# The Landau–Zener cross section of a curve crossing

Two atoms of reduced mass $\mu$ approach each other with relative speed $v$ and impact parameter $b$. The collision energy is $K=\mu v^2/2$. The internuclear distance $R$ moves classically, and the electronic state obeys the time-dependent Schrödinger equation. Potential energies are counted from the entrance channel at $R\to\infty$.

## Problem 1. The coupling at a crossing

Two orthonormal diabatic states $|1\rangle$ and $|2\rangle$ have no derivative coupling. Their energies cross at $R_x$ and are taken to be linear there,

$$V_j(R)=U-F_j\,(R-R_x),\qquad j=1,2,$$

with $\Delta F=|F_1-F_2|>0$. The off-diagonal element of the electronic Hamiltonian is a constant $H_{12}>0$. Find the adiabatic energies and the non-adiabatic coupling. Compare the coupling with the gap when the nuclei pass $R_x$ with radial speed $v_R$.

**Solution.** Put $\delta=V_1-V_2=-(F_1-F_2)(R-R_x)$. The eigenvalues of the $2\times2$ Hamiltonian are

$$W_\pm=\frac{V_1+V_2}{2}\pm\sqrt{\frac{\delta^2}{4}+H_{12}^2},$$

so the smallest gap is $2H_{12}$, at $R_x$. The eigenvectors are

$$|+\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad |-\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle,$$

where $\cot2\theta=\delta/(2H_{12})$ and $0<\theta<\pi/2$. The non-adiabatic coupling is

$$d(R)=\Big\langle-\Big|\frac{\partial}{\partial R}\Big|+\Big\rangle=\frac{d\theta}{dR}=\frac{H_{12}\,(F_1-F_2)}{\Delta F^2(R-R_x)^2+4H_{12}^2}.$$

Its modulus is a Lorentzian of height $\Delta F/(4H_{12})$ and of half-width at half maximum

$$\ell=\frac{2H_{12}}{\Delta F}. \tag{1}$$

In the adiabatic basis the motion of the nuclei produces an off-diagonal element of modulus $\hbar v_R|d|$, which the Born–Oppenheimer separation omits. At the crossing the ratio of the gap to this element is

$$\frac{2H_{12}}{\hbar v_R|d(R_x)|}=8\kappa^2,\qquad \kappa^2=\frac{H_{12}^2}{\hbar v_R\,\Delta F}. \tag{2}$$

## Problem 2. One passage

The nuclei pass the crossing at constant $v_R$, and the linear model is extended to all times. The system starts in $|1\rangle$. Find the probability $p$ that it is still in $|1\rangle$ long after the passage.

**Solution.** Subtracting $V_2$ from both diagonal elements changes the two amplitudes by a common phase. With $t=0$ at the crossing, $\delta=\pm v_R\Delta F\,t$. The substitution $(c_1,c_2)\to(c_1^*,-c_2^*)$ turns one sign into the other without changing any probability, so we take the plus sign. In the variable $\tau=t\sqrt{v_R\Delta F/\hbar}$ the amplitudes obey

$$i\frac{dc_1}{d\tau}=\tau c_1+\kappa c_2,\qquad i\frac{dc_2}{d\tau}=\kappa c_1 .$$

The second equation is satisfied by the contour integrals

$$c_1=\int_\Gamma u(s)\,e^{-is\tau}\,ds,\qquad c_2=\kappa\int_\Gamma \frac{u(s)}{s}\,e^{-is\tau}\,ds .$$

After an integration by parts the first equation becomes $su=-i\,du/ds+\kappa^2u/s$, with the solution

$$u(s)=N\,s^{-i\kappa^2}e^{is^2/2}.$$

Cut the $s$ plane along the negative imaginary axis, so that $-\pi/2<\arg s<3\pi/2$. Let $\Gamma$ come from infinity along $\arg s=5\pi/4$, pass above the origin and leave along $\arg s=\pi/4$. The integrand decays as a Gaussian at both ends, so the integration by parts leaves no boundary term.

On the line $s=\tau+ye^{i\pi/4}$, with $y$ real, the exponent is

$$\frac{is^2}{2}-is\tau=-\frac{y^2}{2}-\frac{i\tau^2}{2}.$$

For large $|\tau|$ the remaining factors of the integrands can therefore be evaluated at $s=\tau$.

For $\tau\to-\infty$ this line passes above the origin and can serve as $\Gamma$. At $s=\tau$ the argument of $s$ is $\pi$, so $|s^{-i\kappa^2}|=e^{\pi\kappa^2}$ and $|c_1|\to\sqrt{2\pi}\,|N|\,e^{\pi\kappa^2}$. The amplitude $c_2$ carries a further factor $1/\tau$ and tends to zero. This is the required initial state.

For $\tau\to+\infty$ the line passes below the origin, and moving $\Gamma$ onto it leaves a loop around the cut. On the cut the exponential has modulus $e^{-|s|\tau}$ and $s^{-i\kappa^2}$ is bounded, so the loop contributes a term of order $1/\tau$ to $c_1$. At $s=\tau$ the argument of $s$ is now zero, so $|c_1|\to\sqrt{2\pi}\,|N|$.

The squared ratio of the two limits is the Landau–Zener probability

$$p=e^{-2\pi\kappa^2}=\exp\!\left(-\frac{2\pi H_{12}^2}{\hbar v_R\,\Delta F}\right). \tag{3}$$

The evolution is a unitary $2\times2$ matrix. The same $p$ therefore holds for a start in $|2\rangle$, and the diabatic state changes with probability $1-p$. Since $\theta$ runs through $\pi/2$ across the crossing, a change of diabatic state means staying on one adiabatic curve. For $v_R\to0$ this has probability 1, which is the Born–Oppenheimer limit.

## Problem 3. Two passages

In a collision the nuclei pass $R_x$ inward, turn, and pass it outward with the same $v_R$. Treat the passages as separate events and average uniformly over the relative phase of the paths between them. Find the probability $P$ of the transition $1\to2$.

**Solution.** Two paths end in $|2\rangle$. On the first the system keeps its diabatic state on the way in and changes it on the way out. On the second it changes on the way in and keeps the new state on the way out. Each path has an amplitude of modulus $\sqrt{p(1-p)}$. For a relative phase $\varphi$ the probability is

$$p(1-p)\,\big|1+e^{i\varphi}\big|^2=2p(1-p)(1+\cos\varphi).$$

The average over $\varphi$ removes the cosine:

$$P=2p(1-p). \tag{4}$$

This vanishes at $p=0$, where the state changes twice, and at $p=1$, where it does not change. Its largest value is $1/2$, at $p=1/2$.

## Problem 4. Integration over impact parameters

The nuclei move on a straight line at constant speed $v$. Use (3) and (4) for every $b<R_x$, and set $P=0$ for $b>R_x$, where the crossing is not reached. Express the cross section through the exponential integrals

$$E_n(z)=\int_1^\infty\frac{e^{-z\xi}}{\xi^n}\,d\xi .$$

**Solution.** With time counted from the closest approach, $R^2=b^2+v^2t^2$ and $dR/dt=v^2t/R$. The crossing is reached at $v|t|=\sqrt{R_x^2-b^2}$, so

$$v_R=vx,\qquad x=\sqrt{1-\frac{b^2}{R_x^2}} .$$

Equation (3) becomes $p=e^{-g/x}$, where

$$g=\frac{2\pi H_{12}^2}{\hbar v\,|F_1-F_2|}=\frac{w}{v},\qquad w=\frac{2\pi H_{12}^2}{\hbar\,\Delta F}. \tag{5}$$

The speed $w$ is a property of the crossing. From $b^2=R_x^2(1-x^2)$ follows $b\,db=-R_x^2\,x\,dx$, and hence

$$\sigma=2\pi\int_0^{R_x}P\,b\,db=4\pi R_x^2\int_0^1\left(e^{-g/x}-e^{-2g/x}\right)x\,dx .$$

The substitution $\xi=1/x$ gives $\int_0^1e^{-z/x}\,x\,dx=E_3(z)$. Therefore

$$\boxed{\sigma=4\pi R_x^2\,\big[E_3(g)-E_3(2g)\big]} \tag{6}$$

We write this as $\sigma=\pi R_x^2\,S(g)$, with the reduced cross section

$$S(g)=4\big[E_3(g)-E_3(2g)\big].$$

The premises of (6) are two states, linear diabatic curves, a constant coupling, a constant radial speed during each passage, two separate passages with averaged phase, and straight-line motion.

## Problem 5. The maximum

Show that $S(g)$ has a single maximum, and find its position and height.

**Solution.** Differentiation under the integral gives $E_n'=-E_{n-1}$, so

$$S'(g)=4\big[2E_2(2g)-E_2(g)\big]=4g\,Q(g),\qquad Q(g)=\frac{2E_2(2g)-E_2(g)}{g}.$$

The definition of $E_2$ can be written as $E_2(z)/z=\int_z^\infty e^{-y}y^{-2}\,dy$. It follows that

$$Q'(g)=\frac{e^{-g}-2e^{-2g}}{g^2},$$

which is negative for $g<\ln2$ and positive for $g>\ln2$. Since $E_2(0)=1$, the function $Q$ starts at $+\infty$ for $g\to0$, and it tends to zero for $g\to\infty$. It therefore falls to a negative minimum at $\ln2$ and then rises toward zero from below.

Thus $Q$ has a single zero $g_m$, which lies below $\ln2$, and there $S'$ changes from positive to negative. The numerical solution of

$$E_2(g_m)=2E_2(2g_m)$$

is $g_m$ = 0.424.

An integration by parts gives $2E_3(z)=e^{-z}-zE_2(z)$, so

$$S(g)=2\left(e^{-g}-e^{-2g}\right)+2g\big[2E_2(2g)-E_2(g)\big].$$

The square bracket vanishes at the maximum, which leaves

$$S(g_m)=2\left(e^{-g_m}-e^{-2g_m}\right). \tag{7}$$

The largest cross section is therefore 0.452 $\pi R_x^2$, reached at the speed $v=w/g_m$ = 2.36 $w$. The coupling and the slopes fix this speed, while the height of the maximum depends on $R_x$ alone. The height lies below $\pi R_x^2/2$ because $p$ varies with $b$ and cannot equal $1/2$ at all impact parameters together.

## Problem 6. Fast and slow collisions

Find the behaviour of (6) for $g\to0$, including the first correction, and for $g\to\infty$.

**Solution.** Start from the expansion $E_1(z)=-\gamma-\ln z+O(z)$, where $\gamma$ is Euler's constant. Integrate $E_n'=-E_{n-1}$ twice, with $E_2(0)=1$ and $E_3(0)=1/2$:

$$E_3(z)=\frac12-z+\frac{z^2}{2}\left(\frac32-\gamma-\ln z\right)+O(z^3).$$

The constant cancels in the difference, and

$$S(g)=4g\left[1+\frac{3g}{2}\left(\ln g+\gamma-\frac32\right)+2g\ln2+O(g^2)\right]. \tag{8}$$

At high speed the cross section (6) therefore falls as $1/v$:

$$\sigma\simeq4\pi R_x^2\,g=\frac{8\pi^2R_x^2H_{12}^2}{\hbar v\,|F_1-F_2|}. \tag{9}$$

At $g$ = 0.01 the ratio of (6) to (9) is 0.931, and the written terms of the bracket in (8) give 0.931. At $g$ = 0.1 the two values are 0.643 and 0.655.

For large $g$, use $e^{-3(\xi-1)}\le\xi^{-3}\le1$ for $\xi\ge1$ in the definition of $E_3$. This gives

$$\frac{e^{-g}}{g+3}<E_3(g)<\frac{e^{-g}}{g}.$$

The ratio of the two bounds tends to 1, and $E_3(2g)/E_3(g)$ tends to zero. Hence

$$\sigma\simeq4\pi R_x^2\,\frac{e^{-g}}{g}\qquad(g\to\infty). \tag{10}$$

The cross section (6) vanishes exponentially in $1/v$ at low speed, where both passages become adiabatic.

The reduced cross section $S=\sigma/(\pi R_x^2)$ of (6) is plotted against $v/w=1/g$ on logarithmic axes, together with the limits (9) and (10). It rises steeply at low speed, reaches its maximum of 0.452 at $v$ = 2.36 $w$, and then falls, approaching the $1/v$ law. Both limiting forms lie above the full result, and neither describes the region of the maximum.

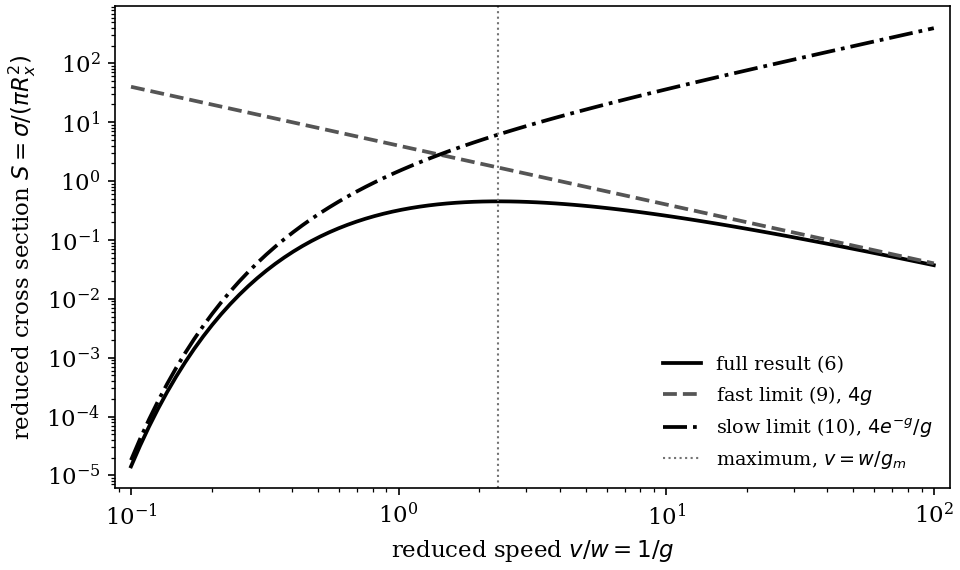

## Problem 7. A crossing above or below the entrance level

Replace the straight line by classical motion in a central potential. The incoming curve is $V(R)$, with $V(\infty)=0$ and $V(R_x)=U<K$. Assume that

$$h(R)=R^2\left[1-\frac{V(R)}{K}\right]$$

increases for $R\ge R_x$, that both curves return the nuclei from a turning point inside $R_x$, and that the exit curve lets them separate. Find the cross section.

**Solution.** The angular momentum is $\mu vb$, so the centrifugal energy is $Kb^2/R^2$. Conservation of energy gives

$$\frac{\mu}{2}\left(\frac{dR}{dt}\right)^2=K-V(R)-\frac{Kb^2}{R^2}=\frac{K}{R^2}\big[h(R)-b^2\big].$$

Because $h$ increases, the right side stays positive all the way in to $R_x$ if $b^2<h(R_x)$. The limiting impact parameter is therefore

$$b_x=R_x\sqrt\eta,\qquad \eta=1-\frac UK .$$

At the crossing both diabatic energies equal $U$. The radial speed there is the same on both curves and in both passages:

$$v_R=v\sqrt\eta\,\sqrt{1-\frac{b^2}{b_x^2}} .$$

This is the radial speed of Problem 4 with $b_x$ in place of $R_x$ and $v\sqrt\eta$ in place of $v$. The same integration gives

$$\sigma=\pi R_x^2\,\eta\;S\!\left(\frac{w}{v\sqrt\eta}\right). \tag{11}$$

For $U=0$ this is (6), and for $U\neq0$ it approaches (6) as $|U|/K\to0$.

## Problem 8. A model of Na(3p) + H

Model the quenching Na(3p) + H → Na(3s) + H by three diabatic $^1\Sigma^+$ curves of the assumed forms

$$V_p=0,\qquad V_s=-T,\qquad V_{\rm ion}=D_A-\frac qR,\qquad q=\frac{e^2}{4\pi\varepsilon_0}.$$

They stand for Na(3p) + H, Na(3s) + H and Na⁺ + H⁻. Here $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. The assumed excitation energy is $T$ = 2.1 eV. The ionic limit lies an assumed $D_B$ = 4.4 eV above the lower covalent curve, so $D_A=D_B-T$.

The ionic state is coupled to the upper covalent state by an assumed $H_A$ = 0.2 eV and to the lower one by an assumed $H_B$ = 0.3 eV. The two covalent states are not coupled to each other. The masses are 22.99 amu and 1.008 amu. All numbers that follow belong to this model.

Locate the crossings and find their half-widths $\ell$ and characteristic speeds $w$.

**Solution.** The ionic curve meets $V_p$ at an outer crossing A and $V_s$ at an inner crossing B. The covalent curves are flat, so the difference of slopes at each crossing is the Coulomb force. For $j=A,B$,

$$R_j=\frac{q}{D_j},\qquad \Delta F_j=\frac{q}{R_j^2}=\frac{D_j^2}{q},\qquad w_j=\frac{2\pi q\,H_j^2}{\hbar D_j^2}.$$

The half-widths follow from (1).

| Quantity | Crossing A | Crossing B |
|---|---|---|
| $D_j$ (eV) | 2.30 | 4.4 |
| $R_j$ (Å) | 6.26 | 3.27 |
| $\Delta F_j$ (eV/Å) | 0.367 | 1.34 |
| $\ell_j$ (Å) | 1.09 | 0.446 |
| $w_j$ (km/s) | 104 | 63.9 |

The crossings are 2.99 Å apart, which exceeds the sum of the half-widths, 1.54 Å. The reduced mass is $\mu$ = 0.966 amu. Crossing A lies at the entrance level, $U=0$, and crossing B lies at $U=-T$.

## Problem 9. The quenching cross section of the model

Take $K>D_A$, so that the ionic channel is open. Treat A and B as independent linear two-state crossings with averaged phases. The entrance channel consists of three $p$ orbitals and two spins $1/2$, with all states equally populated. Assume that the total spin and the orbital angular momentum about the internuclear axis are conserved. Derive the quenching cross section $\sigma_q$ and bound it by means of $S(g)$.

**Solution.** The entrance channel has $3\times2\times2=12$ states. One of them is the singlet with zero orbital projection, which has the symmetry of the ionic state. The others cannot reach the ionic curve under the stated conservation laws, so the statistical weight is $1/12$.

Outside A the entrance curve has $h(R)=R^2$. On the ionic curve

$$h(R)=R^2\left(1-\frac{D_A}{K}\right)+\frac{qR}{K},$$

which increases with $R$ for $K>D_A$ and equals $R_A^2$ at A. The condition of Problem 7 thus holds along the path to B, and

$$\eta=1+\frac TK,\qquad b_x^2=h(R_B)=\eta R_B^2<R_A^2 .$$

To be quenched, the system must change to the ionic curve at A on the way in, which has probability $1-p_A$. It must then leave the two passages of B on the lower covalent curve, which by (4) has probability $2p_B(1-p_B)$.

No other path contributes. The part that stays on $V_p$ at A turns on that curve and meets A again while moving outward. Any part that moves outward on the ionic curve beyond B finds no turning point, because $h$ increases, and so does not come back to B. Hence

$$P_q=(1-p_A)\;2p_B(1-p_B).$$

The radial speeds of Problem 7 give

$$p_A=\exp\!\left(-\frac{g_A}{\sqrt{1-b^2/R_A^2}}\right),\qquad p_B=\exp\!\left(-\frac{g_B}{\sqrt{1-b^2/b_x^2}}\right),$$

where $g_A=w_A/v$ and $g_B=w_B/(v\sqrt\eta)$. Put $x=\sqrt{1-b^2/b_x^2}$ and $r=b_x^2/R_A^2$. Then $\sigma_q=\frac{1}{12}\,2\pi\int_0^{b_x}P_q\,b\,db$ becomes

$$\sigma_q=\frac{\pi\eta R_B^2}{3}\int_0^1\left[1-\exp\!\left(-\frac{g_A}{\sqrt{1-r(1-x^2)}}\right)\right]\left(e^{-g_B/x}-e^{-2g_B/x}\right)x\,dx . \tag{12}$$

Without the statistical weight and the entry factor $1-p_A$, this is the cross section (11) of the inner crossing,

$$\sigma_B=4\pi R_B^2\,\eta\,\big[E_3(g_B)-E_3(2g_B)\big]. \tag{13}$$

The entry factor is smallest at $b=0$ and largest at $b=b_x$. The rest of the integrand is positive, so $\sigma_-<\sigma_q<\sigma_+$, with

$$\sigma_-=\frac{\sigma_B}{12}\left(1-e^{-g_A}\right),\qquad \sigma_+=\frac{\sigma_B}{12}\left(1-e^{-g_A/\sqrt{1-r}}\right). \tag{14}$$

For $g_A\to\infty$ the outer crossing is adiabatic, and both bounds tend to $\sigma_B/12$.

## Problem 10. Values and speed dependence

Evaluate the model at $K$ = 5, 20, 100 and 500 eV. Find the energy at which $S(g_B)$ is largest, and the high-speed limit of (12).

**Solution.** All four energies exceed $D_A$. The table gives $\sigma_B$ from (13), the bounds from (14), and $\sigma_q$ from a numerical integration of (12). Cross sections are in Å².

| $K$ (eV) | $v$ (km/s) | $g_A$ | $g_B$ | $\sigma_B$ | $\sigma_-$ | $\sigma_q$ | $\sigma_+$ |
|---|---|---|---|---|---|---|---|
| 5 | 31.6 | 3.29 | 1.70 | 7.36 | 0.591 | 0.595 | 0.604 |
| 20 | 63.2 | 1.64 | 0.962 | 12.3 | 0.824 | 0.844 | 0.878 |
| 100 | 141 | 0.735 | 0.447 | 15.5 | 0.674 | 0.707 | 0.750 |
| 500 | 316 | 0.329 | 0.202 | 12.8 | 0.300 | 0.321 | 0.343 |

Since $v\sqrt\eta=\sqrt{2(K+T)/\mu}$, the condition $g_B=g_m$ is met at

$$K_m=\frac{\mu}{2}\left(\frac{w_B}{g_m}\right)^2-T .$$

This gives $K_m$ = 111 eV. There $\eta$ = 1.019 and $\sigma_B$ = 15.5 Å², against 15.2 Å² for the straight-line maximum of Problem 5.

Among the four tabulated energies, $\sigma_B$ is largest at 100 eV, whereas $\sigma_q$ is largest at 20 eV. The shift comes from the entry factor, which decreases as the speed rises.

For $v\to\infty$, $\eta\to1$ and $r\to R_B^2/R_A^2$. In (12) the product $x\,(e^{-g_B/x}-e^{-2g_B/x})$, divided by $g_B$, is at most 1 and tends to 1. The entry factor, divided by $g_A$, is at most $[1-r(1-x^2)]^{-1/2}$ and tends to that value. By dominated convergence the limit may be taken under the integral. With

$$\int_0^1\frac{dx}{\sqrt{1-r+rx^2}}=\frac{\operatorname{artanh}\sqrt r}{\sqrt r}$$

the result is

$$\sigma_q\simeq\frac{\pi}{3}\,R_AR_B\,\frac{w_Aw_B}{v^2}\,\operatorname{artanh}\frac{R_B}{R_A}.$$

The inner crossing supplies the factor $1/v$ of (9), and the entry onto the ionic curve supplies a second one. The quenching cross section of the model therefore falls as $1/v^2$ at high speed.